\section*{The third-order Kondo logarithm in the resistivity}

\subsection*{1. Premises and conventions}

Localized spins in a metal scatter the conduction electrons through an exchange coupling $J$. We compute the resulting resistivity $R(T)$ through order $J^3$. Spins are measured in units of $\hbar$ and band energies from the chemical potential. The electron charge is $-e$.

One impurity spin $\mathbf S$ at the origin of a lattice of $N$ sites is described by the Kondo Hamiltonian $H=H_0+V$,
\begin{equation}
H_0=\sum_{k\alpha}\varepsilon_k\,c^\dagger_{k\alpha}c_{k\alpha},\qquad
V=J\,\mathbf S\cdot\mathbf s
=\frac{J}{2N}\sum_{kk'}\sum_{\alpha\beta}c^\dagger_{k'\alpha}A_{\alpha\beta}\,c_{k\beta},\qquad
A=\mathbf S\cdot\boldsymbol\sigma .
\label{eq:H}
\end{equation}
Here $\mathbf s$ is the conduction-electron spin on the impurity site, $\sigma^a$ are the Pauli matrices, and Greek indices take the values $\uparrow,\downarrow$. With this sign $J>0$ is antiferromagnetic and $J<0$ ferromagnetic. The premises are as follows.

\begin{itemize}
\item[(P1)] \emph{Host.} The electrons do not interact with each other, and $\varepsilon_{-k}=\varepsilon_k$. The density of states per site and per spin direction is a constant $\rho$ for $|\varepsilon|<D$ and zero outside, so that $\sum_k\to N\rho\int_{-D}^{D}d\varepsilon$ for $N\to\infty$. There are $n$ sites per unit volume. In the thermal window around $\varepsilon=0$ the average of the squared velocity component $v_x^2$ over an energy shell is a constant, $v_F^2/3$.
\item[(P2)] \emph{Impurities.} There are $cN$ spins of size $S\ge 1/2$ at random sites, with $c\ll1$. They scatter independently, so their rates add. No other scattering is present. There is no magnetic field, and the $2S+1$ states $|m\rangle$ of each spin are degenerate and equally populated.
\item[(P3)] \emph{Weak coupling.} Quantities are expanded in powers of $J$ at fixed temperature, with $k_BT\ll D$ and $|\rho J|\ln(D/k_BT)\ll1$. Terms that vanish for $k_BT/D\to0$ are dropped.
\item[(P4)] \emph{Transport.} The current follows from the Boltzmann equation, linearized in the electric field. Its rates are given by the golden rule for the transition operator, averaged over the thermal occupations of the Fermi sea.
\end{itemize}

The Fermi function and its negative derivative are
\begin{equation}
f(\varepsilon)=\frac1{e^{\varepsilon/k_BT}+1},\qquad
w(\varepsilon)=-\frac{\partial f}{\partial\varepsilon}
=\frac1{4k_BT\cosh^2(\varepsilon/2k_BT)} .
\label{eq:f}
\end{equation}
They obey $1-2f(\varepsilon)=\tanh(\varepsilon/2k_BT)$ and $\int_{-\infty}^{\infty} w\,d\varepsilon=1$.

\subsection*{2. Spin algebra}

Write $X=S(S+1)$ and $S^\pm=S^x\pm iS^y$. In the electron spin indices, $A$ is a matrix whose entries are impurity operators:
\begin{equation}
A=\begin{pmatrix}S^z&S^-\\ S^+&-S^z\end{pmatrix}.
\label{eq:A}
\end{equation}
Second-order perturbation theory will need the product of two such entries in both orders. Define
\begin{equation}
\begin{aligned}
M^{\rm d}_{\alpha\beta}&=\sum_\mu A_{\alpha\mu}A_{\mu\beta}=\sum_{ab}S^aS^b(\sigma^a\sigma^b)_{\alpha\beta},\\
M^{\rm x}_{\alpha\beta}&=\sum_\mu A_{\mu\beta}A_{\alpha\mu}=\sum_{ab}S^aS^b(\sigma^b\sigma^a)_{\alpha\beta}.
\end{aligned}
\label{eq:Mdef}
\end{equation}
The Pauli matrices obey $\sigma^a\sigma^b=\delta_{ab}+i\sum_c\epsilon_{abc}\sigma^c$. The spin commutation relations give $\sum_{ab}\epsilon_{abc}S^aS^b=iS^c$. The term with $\delta_{ab}$ therefore contributes $X$ to both products. The antisymmetric term contributes $i\cdot i\,\mathbf S\cdot\boldsymbol\sigma=-A$ to $M^{\rm d}$, and $+A$ to $M^{\rm x}$, where the Pauli matrices stand in reverse order:
\begin{equation}
M^{\rm d}=A^2=X-A,\qquad M^{\rm x}=X+A .
\label{eq:M}
\end{equation}
For an electron that enters and leaves with spin up, \eqref{eq:A} shows where the difference comes from:
\begin{equation}
M^{\rm d}_{\uparrow\uparrow}=(S^z)^2+S^-S^+,\qquad
M^{\rm x}_{\uparrow\uparrow}=(S^z)^2+S^+S^-,\qquad
M^{\rm x}_{\uparrow\uparrow}-M^{\rm d}_{\uparrow\uparrow}=[S^+,S^-]=2S^z .
\label{eq:comm}
\end{equation}
For an electron whose spin is flipped from up to down, the difference is likewise a commutator, $2[S^z,S^+]=2S^+$.

Let $\operatorname{Tr}$ run over the $2(2S+1)$ joint spin states of electron and impurity. The Pauli matrices are traceless, so with \eqref{eq:M}
\begin{equation}
\operatorname{Tr}A=0,\qquad \operatorname{Tr}A^2=2(2S+1)\,X .
\label{eq:traces}
\end{equation}

\subsection*{3. Golden rule and Born rate}

Let $|\Phi\rangle$ be a Slater determinant of band states with occupations $n_{q\mu}$, in which the orbitals $k\beta$ and $k'\alpha$ are empty, with $k\ne k'$. The initial and final states of a scattering event are
\begin{equation}
|i\rangle=c^\dagger_{k\beta}|\Phi\rangle|m\rangle,\qquad
|i'\rangle=c^\dagger_{k'\alpha}|\Phi\rangle|m'\rangle .
\label{eq:states}
\end{equation}
The transition rate is $(2\pi/\hbar)\,|\langle i'|\mathcal T|i\rangle|^2\,\delta(E_{i'}-E_i)$, with the transition operator
\begin{equation}
\mathcal T=V+V\frac1{E_i-H_0+i\eta}V+\dots
\label{eq:T}
\end{equation}
The limit $\eta\to0^+$ is taken after the thermal average and after $N\to\infty$. The impurity levels are degenerate, so the delta function sets $\varepsilon_{k'}=\varepsilon_k\equiv\varepsilon$, whether or not the spin flips.

Regard $\langle i'|\mathcal T|i\rangle$ as the element $(\alpha m',\beta m)$ of a matrix $t$ in the joint spin space. Sum over final spin states, average over initial ones, and multiply by the number of impurities, as (P2) prescribes. The rate from $k$ to $k'$ and the total rate out of $k$ are then
\begin{equation}
W_{kk'}=\frac{2\pi}{\hbar}\,cN\,\frac{\operatorname{Tr}t^\dagger t}{2(2S+1)}\,\delta(\varepsilon_k-\varepsilon_{k'}),\qquad
\frac1{\tau(\varepsilon)}=\sum_{k'}W_{kk'} .
\label{eq:W}
\end{equation}
In first order \eqref{eq:H} gives
\begin{equation}
t^{(1)}=\frac{J}{2N}\,A .
\label{eq:t1}
\end{equation}
By \eqref{eq:traces} the spin average in \eqref{eq:W} is $(J/2N)^2X$. The sum of the delta function over $k'$ is $N\rho$. Hence the Born rate is
\begin{equation}
\frac1{\tau_B}=\frac{2\pi}{\hbar}\,cN\,\frac{J^2X}{4N^2}\,N\rho
=\frac{\pi}{2\hbar}\,c\,\rho J^2S(S+1) .
\label{eq:born}
\end{equation}
It depends on neither energy nor temperature.

The rate of order $J^3$ is the interference of $t^{(1)}$ with the second-order amplitude $t^{(2)}$. Final states with an additional particle-hole pair need two factors of $V$ in the amplitude. Their rate starts at $J^4$, so the states \eqref{eq:states} suffice.

\subsection*{4. The second-order amplitude}

The second term of \eqref{eq:T} contains two creation and two annihilation operators. To turn $|i\rangle$ into $|i'\rangle$, one of them must empty $k\beta$ and one must fill $k'\alpha$. The remaining two must fill and empty one and the same orbital $q\mu$. The terms $q=k$ and $q=k'$ are two among a number of order $N$, and drop out for $N\to\infty$.

Each term that remains is linear in the occupation $n_{q\mu}$, and $t^{(1)}$ contains no occupation. In the interference term the thermal average thus amounts to the replacement $n_{q\mu}\to f(\varepsilon_q)$, for both values of $\mu$. There are three ways to distribute the operators over the two vertices.

\paragraph{Both operators of $q\mu$ at one vertex.} This vertex gives a factor $\sum_{q\mu}n_{q\mu}A_{\mu\mu}$. Its average is $\sum_qf(\varepsilon_q)(S^z-S^z)=0$, so there is no contribution.

\paragraph{Direct process.} The first vertex takes the electron from $k\beta$ to $q\mu$, and the second takes it from $q\mu$ to $k'\alpha$. The fermion operators give
\begin{equation}
(c^\dagger_{k'\alpha}c_{q\mu})(c^\dagger_{q\mu}c_{k\beta})=(1-n_{q\mu})\,c^\dagger_{k'\alpha}c_{k\beta},
\label{eq:opd}
\end{equation}
so the intermediate orbital must be empty. The initial energy minus the intermediate energy is $\varepsilon-\varepsilon_q$. The impurity operators, with the later one on the left, are $A_{\alpha\mu}A_{\mu\beta}$. Their sum over $\mu$ is $M^{\rm d}_{\alpha\beta}$, and
\begin{equation}
t^{\rm d}=\Big(\frac J{2N}\Big)^2\sum_q\frac{1-f(\varepsilon_q)}{\varepsilon-\varepsilon_q+i\eta}\,M^{\rm d}.
\label{eq:td}
\end{equation}

\paragraph{Exchange process.} The first vertex lifts an electron of the sea from $q\mu$ to $k'\alpha$. The second drops the incoming electron from $k\beta$ into the hole. Anticommuting the operators gives
\begin{equation}
(c^\dagger_{q\mu}c_{k\beta})(c^\dagger_{k'\alpha}c_{q\mu})
=n_{q\mu}\,c_{k\beta}c^\dagger_{k'\alpha}
=-n_{q\mu}\,c^\dagger_{k'\alpha}c_{k\beta},
\label{eq:opx}
\end{equation}
so the intermediate orbital must be occupied, and there is a minus sign. The intermediate state holds the extra electron $k'$ and the hole $q$. The initial energy minus its energy is $\varepsilon_q-\varepsilon_{k'}=\varepsilon_q-\varepsilon$. The impurity operators now stand in the order $A_{\mu\beta}A_{\alpha\mu}$, which sums to $M^{\rm x}_{\alpha\beta}$. Absorbing the minus sign into the denominator,
\begin{equation}
t^{\rm x}=\Big(\frac J{2N}\Big)^2\sum_q\frac{f(\varepsilon_q)}{\varepsilon-\varepsilon_q-i\eta}\,M^{\rm x}.
\label{eq:tx}
\end{equation}

\paragraph{Sum of the two processes.} Use $1/(u\pm i\eta)\to\mathcal P(1/u)\mp i\pi\delta(u)$, where $\mathcal P$ denotes the principal value. The principal parts of \eqref{eq:td} and \eqref{eq:tx} share one denominator. By \eqref{eq:M} their numerators add to
\begin{equation}
(1-f)M^{\rm d}+fM^{\rm x}=M^{\rm d}+f\,(M^{\rm x}-M^{\rm d})=X-(1-2f)\,A .
\label{eq:key}
\end{equation}
The Fermi function of the intermediate state multiplies $M^{\rm x}-M^{\rm d}$, which consists of commutators such as \eqref{eq:comm}. If the entries of $A$ commuted, as for a potential or a fixed classical spin, $f$ would cancel between the two processes. For a quantum spin it survives.

The delta-function parts add to $i\pi[-(1-f)M^{\rm d}+fM^{\rm x}]=i\pi[A-(1-2f)X]$, taken at $\varepsilon_q=\varepsilon$. Convert the sum over $q$ into an integral over $\xi=\varepsilon_q$ by (P1). Then $t^{(2)}=t^{\rm d}+t^{\rm x}$ is
\begin{equation}
t^{(2)}=\frac{\rho J^2}{4N}\Big[\,2L(\varepsilon,T)\,A+\Lambda(\varepsilon)\,X
+i\pi\Big(A-X\tanh\frac{\varepsilon}{2k_BT}\Big)\Big],
\label{eq:t2}
\end{equation}
with the two real functions
\begin{equation}
L(\varepsilon,T)=\frac12\,\mathcal P\!\!\int_{-D}^{D}\frac{\tanh(\xi/2k_BT)}{\xi-\varepsilon}\,d\xi,\qquad
\Lambda(\varepsilon)=\mathcal P\!\!\int_{-D}^{D}\frac{d\xi}{\varepsilon-\xi}=\ln\frac{D+\varepsilon}{D-\varepsilon}.
\label{eq:L}
\end{equation}

\subsection*{5. The rate through third order}

Expand the trace in \eqref{eq:W}:
\begin{equation}
\operatorname{Tr}t^\dagger t=\operatorname{Tr}\big(t^{(1)}\big)^2+2\operatorname{Re}\operatorname{Tr}\big(t^{(1)}t^{(2)}\big)+O(J^4),
\label{eq:expand}
\end{equation}
where we used that $t^{(1)}$ is Hermitian. The terms of \eqref{eq:t2} proportional to $X$ drop out because $\operatorname{Tr}A=0$. The term $i\pi A$ gives an imaginary trace and drops out of the real part. The term with $L$ remains:
\begin{equation}
2\operatorname{Re}\operatorname{Tr}\big(t^{(1)}t^{(2)}\big)
=2\,\frac J{2N}\,\frac{\rho J^2}{4N}\,2L\operatorname{Tr}A^2
=2\rho JL\,\Big(\frac J{2N}\Big)^2\operatorname{Tr}A^2 .
\label{eq:cross}
\end{equation}
This is $2\rho JL$ times the Born term, so
\begin{equation}
\frac1{\tau(\varepsilon)}=\frac1{\tau_B}\big[1+2\rho J\,L(\varepsilon,T)+O(J^2)\big].
\label{eq:rate}
\end{equation}
To this order the rate is the Born rate with $J$ replaced by $J+\rho J^2L$. The factor 2 in \eqref{eq:rate} comes from squaring this amplitude.

\subsection*{6. The logarithm}

Integrate $L$ in \eqref{eq:L} by parts. An antiderivative of $1/(\xi-\varepsilon)$ is $\ln(|\xi-\varepsilon|/D)$, and the derivative of $\tanh(\xi/2k_BT)$ is $2w(\xi)$. The boundary terms on the two sides of the excluded interval around $\xi=\varepsilon$ cancel as it shrinks. For $|\varepsilon|<D$ this leaves
\begin{equation}
L=\frac12\tanh\frac{D}{2k_BT}\,\ln\Big(1-\frac{\varepsilon^2}{D^2}\Big)
+\int_{-D}^{D}w(\xi)\,\ln\frac{D}{|\xi-\varepsilon|}\,d\xi .
\label{eq:parts}
\end{equation}
For $T\to0$ the weight $w$ becomes $\delta(\xi)$, and $L\to\ln(D/|\varepsilon|)$ for $|\varepsilon|\ll D$. The sharp Fermi edge thus makes the amplitude diverge logarithmically at the Fermi level.

For $T>0$ put $x=\varepsilon/k_BT$ and $y=\xi/k_BT$, and let $k_BT/D\to0$ at fixed $x$, as in (P3). The first term of \eqref{eq:parts} vanishes, and the limits of the second move to infinity:
\begin{equation}
L=\ln\frac D{k_BT}-\int_{-\infty}^{\infty}\phi(y)\ln|x-y|\,dy,\qquad
\phi(y)=\frac1{4\cosh^2(y/2)} .
\label{eq:Lscaled}
\end{equation}
The remaining integral is finite for every $x$, since a logarithmic singularity is integrable and $\phi$ decays exponentially. For electrons in the thermal window the divergence is therefore cut off at $k_BT$.

\subsection*{7. From the rate to the resistivity}

Apply a field $E$ along $x$. Write the distribution, the same for both spin directions, as $g_k=f(\varepsilon_k)+\delta g_k$. The rate $W_{kk'}$ depends on the common energy of the two states and not on their directions, so it is symmetric. The Pauli factors then cancel in the collision term:
\begin{equation}
\sum_{k'}W_{kk'}\big[g_{k'}(1-g_k)-g_k(1-g_{k'})\big]
=\sum_{k'}W_{kk'}\,(\delta g_{k'}-\delta g_k).
\label{eq:coll}
\end{equation}
The bracket vanishes in equilibrium. To first order in $E$ we may therefore evaluate $W_{kk'}$ with the equilibrium occupations, as was done above.

The driving term of the Boltzmann equation is $-eEv_x\,\partial f/\partial\varepsilon=eEv_xw$, which is odd in $k$. Try a $\delta g_k$ that is odd as well. Then $\sum_{k'}W_{kk'}\delta g_{k'}=0$, because $W_{kk'}$ is even in $k'$, and \eqref{eq:coll} reduces to $-\delta g_k/\tau$. Equating the driving term to the collision term gives
\begin{equation}
\delta g_k=-eE\,v_x\,\tau(\varepsilon_k)\,w(\varepsilon_k),
\label{eq:dg}
\end{equation}
which is odd, as assumed. The transport time is thus the $\tau$ of \eqref{eq:rate}.

The current density is $-2e\,(n/N)\sum_kv_x\,\delta g_k$, where the factor 2 counts spin directions. Dividing by $E$ and using (P1),
\begin{equation}
\frac1R=\frac23\,e^2n\rho v_F^2\int w(\varepsilon)\,\tau(\varepsilon)\,d\varepsilon .
\label{eq:cond}
\end{equation}
With $\tau=\tau_B$ from \eqref{eq:born} this gives the Born resistivity
\begin{equation}
R_B=\frac{3}{2e^2n\rho v_F^2\,\tau_B}=\frac{3\pi\,c\,J^2S(S+1)}{4\hbar e^2nv_F^2}.
\label{eq:RB}
\end{equation}
It is independent of temperature and even in $J$. In the next order \eqref{eq:rate} gives $\tau=\tau_B[1-2\rho JL+O(J^2)]$. Insert this in \eqref{eq:cond} and invert the series, which restores the plus sign:
\begin{equation}
R=R_B\big[1+2\rho J\,\bar L+O(J^2)\big],\qquad
\bar L=\int w(\varepsilon)\,L(\varepsilon,T)\,d\varepsilon .
\label{eq:RL}
\end{equation}

\subsection*{8. The thermal average}

The weight $\phi$ is normalized to one, so \eqref{eq:Lscaled} gives
\begin{equation}
\bar L=\ln\frac D{k_BT}-K,\qquad
K=\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}\phi(x)\,\phi(y)\ln|x-y|\,dx\,dy .
\label{eq:K}
\end{equation}
The constant $K$ is a pure number, and the temperature dependence of $\bar L$ lies in the first term. To evaluate $K$, start from the small-argument forms of the exponential and cosine integrals. With Euler's constant $\gamma_E$, for $u\ne0$ and $a\to0^+$,
\begin{equation}
\int_a^\infty\frac{e^{-s}}s\,ds=-\gamma_E-\ln a+o(1),\qquad
\int_a^\infty\frac{\cos us}s\,ds=-\gamma_E-\ln(|u|a)+o(1).
\label{eq:EiCi}
\end{equation}
Their difference represents the logarithm:
\begin{equation}
\ln|u|=\int_0^\infty\frac{e^{-s}-\cos us}{s}\,ds .
\label{eq:logrep}
\end{equation}
Put $u=x-y$. Cut off at any upper limit, this integral is bounded in modulus by a constant plus $\big|\ln|u|\big|$. By dominated convergence the average over $x$ and $y$ may be taken under the integral sign. The average of $\cos[(x-y)s]$ is $|\hat\phi(s)|^2$, where $\hat\phi$ is the Fourier transform of $\phi$.

Substitute $p=1/(e^x+1)$, for which $dp=-\phi\,dx$ and $e^x=(1-p)/p$. The transform becomes an Euler beta integral, and the reflection formula of the gamma function gives
\begin{equation}
\hat\phi(s)=\int_{-\infty}^{\infty}\phi(x)\,e^{ixs}dx=\int_0^1p^{-is}(1-p)^{is}\,dp
=\Gamma(1-is)\,\Gamma(1+is)=\frac{\pi s}{\sinh\pi s}.
\label{eq:FT}
\end{equation}
Therefore
\begin{equation}
K=\int_0^\infty\Big[e^{-s}-\frac{\pi^2s^2}{\sinh^2\pi s}\Big]\frac{ds}s .
\label{eq:Kint}
\end{equation}
Integrate the two terms separately from $a$. In the second put $z=\pi s$. An antiderivative of $z/\sinh^2z$ is $\ln\sinh z-z\coth z$. It tends to $-\ln2$ at infinity and behaves as $\ln z-1$ at small $z$, so
\begin{equation}
\int_{\pi a}^\infty\frac{z\,dz}{\sinh^2z}=1-\ln(2\pi a)+o(1).
\label{eq:sinh}
\end{equation}
Subtract this from the first integral in \eqref{eq:EiCi}. The terms in $\ln a$ cancel, and
\begin{equation}
K=\ln2\pi-1-\gamma_E=0.261.
\label{eq:Kval}
\end{equation}

\subsection*{9. Result and consequences}

Combining \eqref{eq:RL}, \eqref{eq:K} and \eqref{eq:Kval}, under premises (P1) to (P4),
\begin{equation}
\boxed{\,R(T)=R_B\Big[1+2\rho J\ln\frac{bD}{k_BT}+O(J^2)\Big]\,},\qquad
b=e^{-K}=\frac{e^{1+\gamma_E}}{2\pi}=0.771,
\label{eq:result}
\end{equation}
with $R_B$ from \eqref{eq:RB}. Equivalently, the bracket is $1+2\rho J\ln(D/k_BT)$ plus the temperature-independent term $-2\rho JK$ and higher orders.

\paragraph{Sign.} Differentiating \eqref{eq:result},
\begin{equation}
\frac{dR}{d\ln T}=-2\rho J\,R_B+O(J^4).
\label{eq:slope}
\end{equation}
The leading term is proportional to $c\,S(S+1)J^3$ and contains neither $D$ nor $b$. It is odd in $J$. For antiferromagnetic coupling, $J>0$, the resistivity rises on cooling. For ferromagnetic coupling, $J<0$, it falls on cooling.

\paragraph{Scaling.} By \eqref{eq:RB} and \eqref{eq:result}, $R$ depends on $J$ and $D$ through the combination $J^2+2\rho J^3\ln(bD/k_BT)$. Reduce the half-width to $D'$, with $k_BT\ll D'<D$, at fixed $\rho$ and $v_F$. The second term changes by $-2\rho J^3\ln(D/D')$. Through order $J^3$ this is compensated if the coupling is changed to
\begin{equation}
J'=J+\rho J^2\ln\frac D{D'},\qquad\text{that is,}\qquad
\frac{d(\rho J)}{d\ln D}=-(\rho J)^2 .
\label{eq:scaling}
\end{equation}
As the band is narrowed, an antiferromagnetic coupling grows and a ferromagnetic coupling shrinks in magnitude.

\paragraph{Temperature range.} For $J>0$ define the Kondo temperature as the temperature at which the expansion parameter $\rho J\ln(D/k_BT)$ equals one:
\begin{equation}
k_BT_K=D\,e^{-1/\rho J}.
\label{eq:TK}
\end{equation}
The parameter can then be written as $1-\rho J\ln(T/T_K)$. Premise (P3) requires it to be small, and so requires $T\gg T_K$.

\subsection*{10. Numerical illustration}

Take a model of a dilute alloy of the kind Fe in Au, between $2$ and $20$ K. All its parameters are assumed, so the results belong to the model and not to the real alloy. We assume a site density $n=60\ \mathrm{nm^{-3}}$, an impurity fraction $c=0.01\,\%$, a spin $S=2$ and a coupling $J=0.1$ eV.

For the host we assume the Fermi-level values of a free gas with one electron of mass $m_e$ per site. The half-width is fixed by $2D\rho=1$, so that the flat band holds one state per site and spin direction:
\begin{equation}
E_F=\frac{\hbar^2(3\pi^2n)^{2/3}}{2m_e},\qquad
v_F^2=\frac{2E_F}{m_e},\qquad
\rho=\frac3{4E_F},\qquad
D=\frac{2E_F}3 .
\label{eq:host}
\end{equation}
This gives $E_F=5.59$ eV, $\rho=0.134\ \mathrm{eV^{-1}}$, $D=3.73$ eV and $\rho J=0.0134$.

The two small parameters of (P3) take their largest values at opposite ends of the interval. At $20$ K, $k_BT/D=4.6 \times 10^{-4}$. At $2$ K, $\rho J\ln(D/k_BT)=0.13$.

Equation \eqref{eq:born} gives $\tau_B=0.520$ ns. With \eqref{eq:host}, the Born resistivity \eqref{eq:RB} takes the Drude form
\begin{equation}
R_B=\frac{m_e}{ne^2\tau_B}=1.14 \times 10^{-12}\ \Omega\,\mathrm m .
\label{eq:RBnum}
\end{equation}
The table lists $\bar L=\ln(bD/k_BT)$ and the ratio $R/R_B$ from \eqref{eq:result}, truncated after the logarithm. The last column has the sign of $J$ reversed, which leaves $R_B$ unchanged.

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $\bar L$ & $R/R_B$ for $J>0$ & $R/R_B$ for $J<0$\\
\hline
$20$ & $7.42$ & $1.199$ & $0.801$\\
$10$ & $8.11$ & $1.218$ & $0.782$\\
$5$ & $8.80$ & $1.236$ & $0.764$\\
$2$ & $9.72$ & $1.261$ & $0.739$\\
\hline
\end{tabular}
\end{center}

The interval spans one decade in temperature. By \eqref{eq:slope}, through order $J^3$ and for $J>0$,
\begin{equation}
R(2\ \mathrm K)-R(20\ \mathrm K)=2\rho J\,R_B\ln10=7.02 \times 10^{-14}\ \Omega\,\mathrm m .
\label{eq:rise}
\end{equation}
Through order $J^3$, the resistivity on cooling from $20$ to $2$ K rises by $6.2\,\%$ of $R_B$ for $J>0$ and falls by the same amount for $J<0$.

The thermal cutoff of the logarithm in \eqref{eq:Lscaled} is the origin of this change, and the figure shows it by plotting $L(\varepsilon,T)$ against $\varepsilon$ for $D=3.73$ eV at the four temperatures of the table. Each curve follows the $T\to0$ form $\ln(D/\varepsilon)$ for $\varepsilon\gg k_BT$ and levels off in the thermal window, where the electrons carry the current. On cooling from $20$ to $2$ K the plateau rises by $\ln 10$, as does the thermal average $\bar L$ that enters the resistivity.

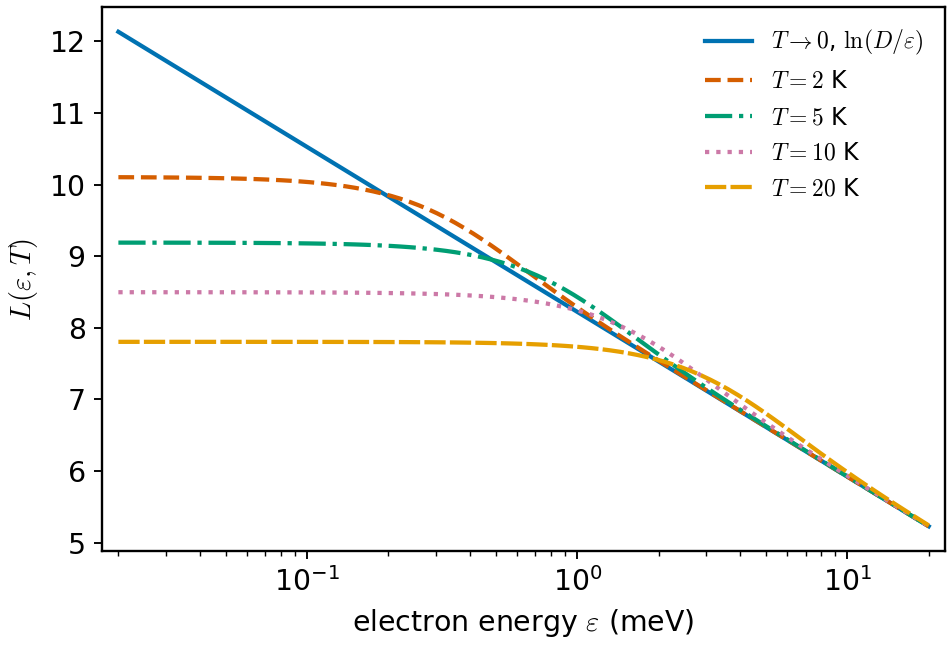

